Dear colleague,

For the first five electrons in your fin corner dot, the constant-interaction model gives the addition energies $E_c$, $E_c+E_v$, $E_c$ and $E_c+D-E_v$, provided that the valley splitting $E_v$ lies below the orbital spacing $D$ and that field and temperature vanish. I derive this sequence first, then take each parameter to its small and large limits and locate the crossovers.

## The model and the sequence

Let $e>0$ be the elementary charge, $C$ the total capacitance and $C_g$ the gate capacitance, both independent of the electron number $N$ and the gate voltage $V_g$. My conventions are $E_c=e^2/C$ for the charging energy, $\alpha=C_g/C$ for the lever arm and $n_g=C_gV_g/e$ for the gate charge. The dot exchanges electrons with a reservoir at zero chemical potential, level widths are set to zero, and constant offsets are absorbed in the origin of $V_g$. The ground-state energy is

$$E(N)=\frac{E_c}{2}(N-n_g)^2+\sum_{i=1}^{N}\varepsilon_i ,$$

where the single-particle energies $\varepsilon_i$ are in ascending order and depend on neither $N$ nor $V_g$.

I take the motion across the fin as frozen in the ground state of the corner, and the motion along the fin as harmonic. Each orbital carries two valley states, split by the same $E_v$, and each valley state carries two spins. The spin-degenerate levels are thus $nD$ and $nD+E_v$, with $n=0,1,2,\dots$

Electron $N$ enters when $E(N)=E(N-1)$, that is, at

$$e\alpha V_g=E_cn_g=\left(N-\tfrac12\right)E_c+\varepsilon_N .$$

The addition energy $A_N$ is $e\alpha$ times the gate-voltage interval between the entries of electrons $N$ and $N+1$:

$$A_N=E_c+\varepsilon_{N+1}-\varepsilon_N. \tag{1}$$

For $E_v<D$ the five lowest states have energies $0,0,E_v,E_v,D$, so

$$(A_1,A_2,A_3,A_4)=(E_c,\;E_c+E_v,\;E_c,\;E_c+D-E_v). \tag{2}$$

## Dimensions and size

Three more energies will enter: a valley-orbit coupling $t$, the Zeeman energy $E_Z$ and the thermal energy $k_BT$. The charging term depends on $N$ and not on which states are occupied, so it contributes additively to $A_N$. Multiplying all energies by a common factor multiplies $A_N$ by that factor. Hence

$$A_N=E_c+D\,f_N\!\left(\frac{E_v}{D},\frac{t}{D},\frac{E_Z}{D},\frac{k_BT}{D}\right),$$

with dimensionless functions $f_N$. A large $E_c$ therefore moves none of the crossovers in the pattern $A_N-E_c$. I switch on $t$, $E_Z$ and $T$ one at a time.

For mass $m$ and frequency $\omega$ along the fin, the oscillator length is $\ell=\sqrt{\hbar/m\omega}$. I assume $C=\lambda\ell$, with a fixed capacitance per length $\lambda$, and an $E_v$ independent of $\ell$. Then

$$D=\frac{\hbar^2}{m\ell^2},\qquad E_c=\frac{e^2}{\lambda\ell}.$$

The quantities $\hbar$, $m$, $e^2/\lambda$ and $E_v$ form two independent lengths,

$$\ell_c=\frac{\hbar^2\lambda}{me^2},\qquad \ell_v=\frac{\hbar}{\sqrt{mE_v}},$$

in terms of which $D/E_c=\ell_c/\ell$ and $E_v/D=\ell^2/\ell_v^2$. Sequence (2) holds for $\ell<\ell_v$, and its last member can be written in two ways:

$$A_4=D\left(1+\frac{\ell}{\ell_c}-\frac{\ell^2}{\ell_v^2}\right)=E_c\left[1+\frac{\ell_c}{\ell}\left(1-\frac{\ell^2}{\ell_v^2}\right)\right].$$

Take $\ell_c\ll\ell_v$. For $\ell\ll\ell_c$, confinement dominates and $A_4$ scales as $\ell^{-2}$, with leading relative correction $\ell/\ell_c$. For $\ell_c\ll\ell<\ell_v$, charging dominates and $A_4$ scales as $\ell^{-1}$, with a relative correction below $\ell_c/\ell$. The valley contrast is $E_v/E_c=\ell_c\ell/\ell_v^2$, so shortening the dot raises the charging energy and lowers this contrast in proportion.

For numbers I use a model corner dot with the assumed parameters $m/m_e$ = 0.2, $\ell$ = 10 nm, $\lambda$ = 0.5 nF/m, $E_v$ = 0.3 meV and $\alpha$ = 0.5. Every number below belongs to this model. It has $E_c$ = 32.0 meV and $D$ = 3.81 meV, with $\ell_c$ = 1.19 nm and $\ell_v$ = 35.6 nm. It thus lies in the charging-dominated range and satisfies $E_v<D/2$.

| $N$ | $A_N$ (meV) | Gate interval $A_N/e\alpha$ (mV) |
|---|---|---|
| 1 | 32.04 | 64.09 |
| 2 | 32.34 | 64.69 |
| 3 | 32.04 | 64.09 |
| 4 | 35.55 | 71.11 |

You would have to read the valley splitting from a difference of 0.60 mV between the first two intervals, which is 0.94 percent of the first.

## Small and large valley splitting

Spin degeneracy gives $A_1=A_3=E_c$ at any $E_v/D$. Sorting the levels and applying (1) gives the other two:

| Range | Three lowest levels | $A_2-E_c$ | $A_4-E_c$ |
|---|---|---|---|
| $E_v<D$ | $0,E_v,D$ | $E_v$ | $D-E_v$ |
| $D<E_v<2D$ | $0,D,E_v$ | $D$ | $E_v-D$ |
| $E_v>2D$ | $0,D,2D$ | $D$ | $D$ |

As $E_v\to0$ the first four states form one shell, and the sequence becomes $E_c,E_c,E_c,E_c+D$, with corrections linear in $E_v$. For $E_v>2D$ the five electrons stay in one valley, and $E_v$ drops out.

If you find $A_4>A_2$, the table forces $E_v<D/2$. If you find $E_c<A_4<A_2$, the first two rows both fit, with the values of $E_v$ and $D$ interchanged, so the four addition energies do not decide which is which.

To resolve the cusp of $A_4$ at $E_v=D$, I add one spin-conserving matrix element $t>0$ between the upper valley state of $n=0$ and the lower valley state of $n=1$. With $\delta=D-E_v$, the two mixed levels are

$$\varepsilon_\pm=\frac{D+E_v}{2}\pm\frac12\sqrt{\delta^2+4t^2}.$$

As long as $\varepsilon_->0$ and $\varepsilon_+<\min(D+E_v,2D)$, they are the second and third levels, so $A_2=E_c+\varepsilon_-$ and $A_4=E_c+\sqrt{\delta^2+4t^2}$. Expanding the root for $\delta\gg2t$ gives

$$A_2-E_c\simeq E_v-\frac{t^2}{\delta},\qquad A_4-E_c\simeq\delta+\frac{2t^2}{\delta},$$

with remainders of order $t^4/\delta^3$. For $|\delta|\ll2t$ it gives instead

$$A_4-E_c\simeq2t+\frac{\delta^2}{4t}.$$

The cusp becomes a minimum of height $2t$, with the crossover at $|\delta|=2t$. For an assumed $t$ = 0.05 meV, $A_2$ of the model dot falls by 7.1 × 10⁻⁴ meV. The region $|\delta|<2t$ corresponds to lengths between 30.9 and 43.6 nm.

## Small and large magnetic field

Let a field $B$ act on the spin alone, shifting each state by $\pm E_Z/2$ with $E_Z=g\mu_BB$, and take $E_v<D/2$. Measured from the lowest state, the five lowest energies at weak field are $0,E_Z,E_v,E_v+E_Z,D$. The second and third cross at $E_Z=E_v$, and the fourth and fifth cross at $E_Z=D-E_v$. For $E_Z>2D$ all five electrons have the same spin and occupy $0,E_v,D,D+E_v,2D$. Equation (1) then gives:

| Range | $A_1-E_c$ | $A_2-E_c$ | $A_3-E_c$ | $A_4-E_c$ |
|---|---|---|---|---|
| $E_Z<E_v$ | $E_Z$ | $E_v-E_Z$ | $E_Z$ | $D-E_v-E_Z$ |
| $E_v<E_Z<D-E_v$ | $E_v$ | $E_Z-E_v$ | $E_v$ | $D-E_v-E_Z$ |
| $E_Z>2D$ | $E_v$ | $D-E_v$ | $E_v$ | $D-E_v$ |

The weak-field correction to (2) is linear and alternates in sign. For an assumed $g$ = 2, the gate intervals change at the rate $\pm g\mu_B/e\alpha$, of magnitude 0.232 mV/T.

At $B_v=E_v/g\mu_B$ = 2.59 T, the two-electron ground state changes from a singlet in one valley to a spin-polarised state occupying both. There $A_2$ reaches its minimum $E_c$, and $A_1$ and $A_3$ stop rising. Given $g$, the position of this kink gives you $E_v$ without knowledge of $\alpha$ or $E_c$.

## Low and high temperature

Return to $B=0$, $t=0$ and $E_v<D$. In equilibrium the probability of $N$ electrons is

$$P_N\propto Z_N\exp\left[-\frac{E_c(N-n_g)^2}{2k_BT}\right],$$

where $Z_N$ is the coefficient of $x^N$ in $\prod_i[1+x\exp(-\varepsilon_i/k_BT)]$. I define the entry of electron $N$ by $P_N=P_{N-1}$. This replaces $\varepsilon_N$ by $-k_BT\ln(Z_N/Z_{N-1})$, and (1) becomes

$$A_N=E_c+k_BT\ln\frac{Z_N^2}{Z_{N-1}Z_{N+1}}. \tag{3}$$

Put $y=E_v/k_BT$, $v=\exp(-y)$ and $w=\exp(-D/k_BT)$. For $k_BT\ll D-E_v$, I keep the first four electrons in the orbital $n=0$ and the fifth in $n=1$. Every omitted configuration lies at least $D-E_v$ above the ground state of its $N$, so the omitted terms have relative order $\exp[-(D-E_v)/k_BT]$. Expanding $(1+x)^2(1+vx)^2$ gives

$$Z_0=1,\quad Z_1=2(1+v),\quad Z_2=1+4v+v^2,\quad Z_3=v\,Z_1,\quad Z_4=v^2,$$

and the fifth electron gives $Z_5=wZ_1Z_4$. From (3),

$$A_1=A_3=E_c+k_BT\ln\frac{4(1+v)^2}{1+4v+v^2},$$

$$A_2=E_c+E_v+2k_BT\ln\frac{1+4v+v^2}{2(1+v)},$$

$$A_4=E_c+D-E_v-2k_BT\ln[2(1+v)].$$

The apparent valley splitting $S=A_2-A_1$, which equals $E_v$ at $T=0$, is therefore

$$S=k_BT\left[3\ln(4+2\cosh y)-4\ln\left(4\cosh\frac y2\right)\right]. \tag{4}$$

**Cold limit, $k_BT\ll E_v$.** At $v\to0$, the odd intervals grow by $2k_BT\ln2$ and the even ones shrink by the same amount, because the odd-$N$ ground states carry spin entropy $k_B\ln2$. To first order in $v$,

$$S\simeq E_v-4k_BT\ln2+8k_BT\,v.$$

The leading correction is linear in $T$, so it persists when thermal occupation of the upper valley is exponentially small. At 0.1 K the model gives $S$ = 0.276 meV, which is 8.0 percent below $E_v$.

**Intermediate limit, $E_v\ll k_BT\ll D-E_v$.** Through fourth order, $\ln(4+2\cosh y)\simeq\ln6+y^2/6$ and $\ln\cosh(y/2)\simeq y^2/8-y^4/192$. The quadratic terms cancel in (4), leaving

$$S=k_BT\left[\ln\frac{27}{32}+\frac{y^4}{48}+O(y^6)+O\left(\exp\left[-\frac{D-E_v}{k_BT}\right]\right)\right].$$

The difference is now negative.

**Crossover.** With $c=\cosh y$, the condition $S=0$ reads $(2+c)^3=8(1+c)^2$, or $c(c^2-2c-4)=0$. The single root with $c\ge1$ is $1+\sqrt5$, so $S$ changes sign at

$$k_BT_v=\frac{E_v}{\operatorname{arcosh}(1+\sqrt5)}.$$

This is 0.543 times $E_v$, and for the model $T_v$ = 1.89 K. The factor $\exp[-(D-E_v)/k_BT_v]$ that measures the omitted terms is 4.3 × 10⁻¹⁰. At $T_v$ you would see three equal intervals although $E_v$ is not zero.

Temperature is varied in the plot, which compares the apparent valley splitting (4) with its two linear limits at fixed $E_v$ = 0.3 meV and $B=t=0$. As $T$ rises, $S$ falls from $E_v$ along the cold line $E_v-4k_BT\ln2$, then bends away from it as the upper valley becomes occupied. It passes through zero at $T_v$ = 1.89 K and approaches the intermediate limit $k_BT\ln(27/32)$ from above.

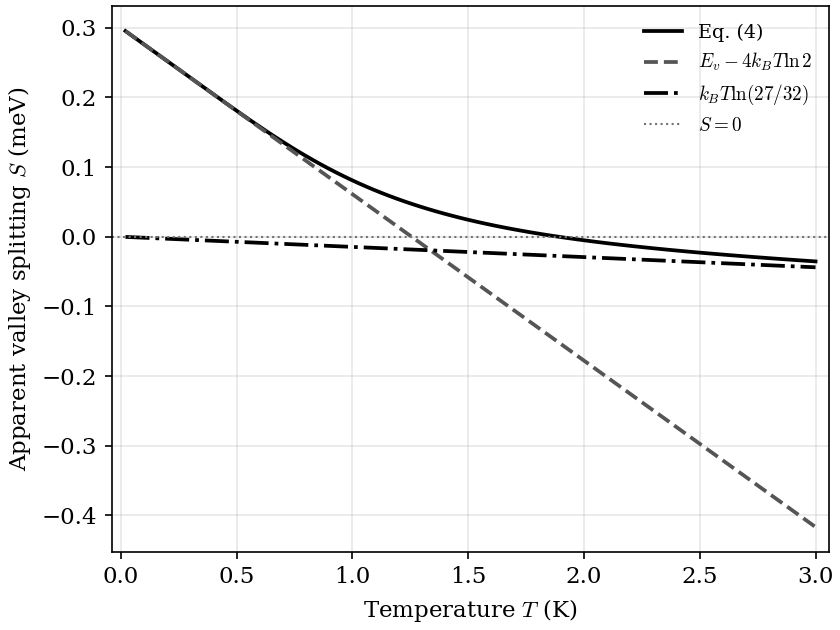

**Hot limit, $k_BT\gg D$.** With the transverse motion still frozen, the whole ladder gives $Z_1(T)=2(1+v)/(1-w)\simeq4k_BT/D$. Expanding the fermion partition function in permutations, and keeping the identity and single pair exchanges, gives

$$Z_N\simeq\frac{Z_1^N}{N!}\left[1-\frac{N(N-1)}{2}\,r\right],\qquad r=\frac{Z_1(T/2)}{Z_1(T)^2}\simeq\frac{D}{8k_BT}.$$

Equation (3) becomes

$$A_N\simeq E_c+k_BT\ln\frac{N+1}{N}+\frac D8 ,$$

which decreases monotonically with $N$ and contains no $E_v$ at this order.

The charging energy limits the thermal fluctuations of $N$ on a charge plateau. Midway between two entries, $P_{N\pm1}/P_N=\exp(-A_N/2k_BT)$. The $Z_N$ are elementary symmetric functions of positive numbers, so Newton's inequalities give $Z_N^2\ge Z_{N-1}Z_{N+1}$ and hence $A_N\ge E_c$. The ratio is thus at most $\exp(-E_c/2k_BT)$, a bound that reaches $\exp(-1)$ at $k_BT=E_c/2$. In the model it is 0.015 at $k_BT=D$, so the plateaus survive to the temperature at which the orbitals mix thermally.

## Sensitivity to the charging energy

At $T=B=t=0$ and $E_v<D$, relax the constancy of the interaction by letting its contribution to $A_N$ be $E_c[1-(N-1)\eta]$, with a dimensionless drift $\eta$. Then

$$A_2-A_1=E_v-\eta E_c,\qquad A_3-A_1=-2\eta E_c .$$

For $|\eta|\ll E_v/E_c$ the first difference measures the valley splitting, with relative error $-\eta E_c/E_v$. For $|\eta|\gg E_v/E_c$ it measures the drift. The crossover in the model is $|\eta|$ = 0.94 percent per electron, and it falls as $1/E_c$. As long as all four intervals stay positive, you can remove a linear drift by combining them:

$$E_v=A_2-\frac{A_1+A_3}{2},\qquad D=A_2+A_4-2A_3 .$$

## The crossovers of the model dot

| Change | Condition | Value |
|---|---|---|
| Charging overtakes confinement | $E_c=D$ | $\ell$ = 1.19 nm |
| $A_2$ overtakes $A_4$ | $E_v=D/2$ | $\ell$ = 25.2 nm |
| Valley and orbital levels swap | $E_v=D$ | $\ell$ = 35.6 nm |
| Two electrons polarise | $E_Z=E_v$ | $B$ = 2.59 T |
| Fourth and fifth states cross | $E_Z=D-E_v$ | $B$ = 30.3 T |
| $A_2-A_1$ changes sign | $\cosh y=1+\sqrt5$ | $T$ = 1.89 K |
| Orbitals mix thermally | $k_BT=D$ | $T$ = 44.2 K |
| Bound on $P_{N\pm1}/P_N$ reaches $\exp(-1)$ | $k_BT=E_c/2$ | $T$ = 186 K |